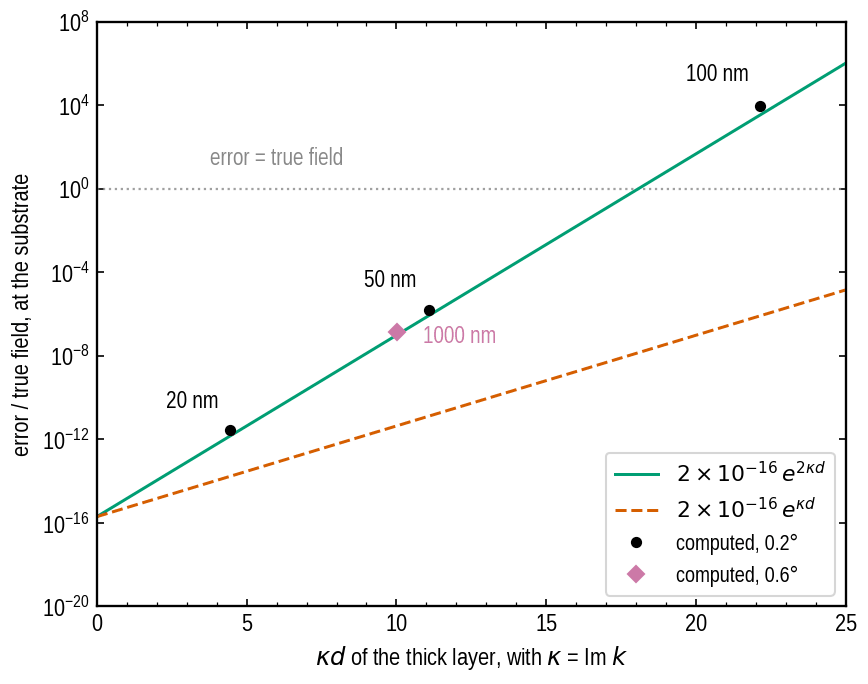

A pencil balanced on its tip and X-rays dying away inside a solid layer obey nearly the same equation. For a small tilt $\theta$, with the tip held fixed and no friction, gravity gives

$$\theta''=\frac{\theta}{\tau^2},$$

where $\tau$ is about 0.11 s for an 18 cm pencil. This has two basic solutions: $e^{+t/\tau}$, the familiar fall, and $e^{-t/\tau}$. The second belongs to a leaning pencil that has been pushed back with exactly the right speed, so that it creeps towards the upright and never overshoots.

Now replace time by depth. The figure belongs to a model stack of flat layers, struck at a glancing angle by X-rays of wavelength 0.15 nm. One layer, of thickness $d$, is much more opaque than the rest. The field in it fades roughly as $e^{-\kappa z}$ with depth $z$, but the wave equation also allows a partner that grows as $e^{+\kappa z}$. The points show what happens when a computer starts from the correct field at the surface and works downwards, step by step, to the substrate below the stack.

**What carries over: the doubled exponent**

A computer keeps about 16 digits, so each rounding is wrong by roughly $2\times10^{-16}$ of the number. Part of that error has the shape of the growing partner. From there on, two things happen together: the error is multiplied by $e^{\kappa d}$, and the true field is divided by $e^{\kappa d}$. Their ratio therefore grows as $e^{2\kappa d}$.

The points let you test the 2. From the 20 nm point to the 100 nm point, the error ratio climbs about 15.5 powers of ten while $\kappa d$ increases by about 17.7. That is 0.88 powers of ten per unit. A single factor $e$ is worth only 0.43, so each unit of $\kappa d$ costs two factors of $e$.

The dashed line counts only one of them, the growth of the error. Follow it to the place directly below the crossing of the solid and dotted lines. It reads about $10^{-8}$ there. Measured against the field at the start, the error is still tiny. It equals the true field because the true field has itself shrunk to about $10^{-8}$. Half of the lost digits come from the error growing, half from the signal fading.

The pencil keeps the same accounts. Suppose the push is so good that the falling solution starts at only $2\times10^{-16}$ of the wanted one. Relabel the horizontal axis $t/\tau$, read off where the solid line meets the dotted one, and multiply by 0.11 s. After about two seconds, the unwanted tilt is as large as the wanted one. Sixteen digits of perfection buy two seconds.

**What changes: the wave may oscillate**

The pencil's two solutions simply grow or shrink. X-rays can also oscillate as they fade. At a glancing angle of 0.2° (black points) the field in the thick layer hardly oscillates; it mostly just decays. At 0.6° (pink diamond) a real travelling wave crosses the layer and is slowly absorbed.

Yet the diamond lies close to the same solid line. Oscillation changes the phase of a wave, and only the change in size enters the error ratio. Compare the diamond's position with that of the 50 nm point: a layer twenty times as thick gives an error ratio about ten times smaller. Dividing $\kappa d$ by $d$ shows why. At 0.2°, $\kappa$ is about 0.22 per nanometre; at 0.6° it is about 0.010. Thickness in nanometres doesn't set the error. Thickness in units of the decay length $1/\kappa$ does.

**What changes: depth has two ends**

The pencil must be launched at the beginning, because time runs one way. A calculation can start at either end of the stack. In the substrate there is only a downward wave, since nothing below sends one back. Give that wave any convenient strength and work upwards. The wanted field now grows at every step through the thick layer, and the unwanted partner shrinks. At the end, rescale everything to match the incoming beam.

The equation and the layer are the same, but the factor $e^{2\kappa d}$ now works for you: it suppresses the error relative to the field. The general rule is to calculate in the direction in which the solution you want is the one that grows.

**A new case for you**

Some programs save memory by keeping only about seven digits, so that the rounding error is near $10^{-7}$. Suppose such a program works downwards through the thick layer at 0.2°. At what thickness does the error catch up with the true field?

The slope stays the same, because it comes from the wave equation. Only the starting height changes. Lay a ruler parallel to the solid line, starting from $10^{-7}$ on the left-hand axis, and find where it meets the dotted line. Then divide by $\kappa=0.22$ per nanometre. You should land between 35 and 40 nm.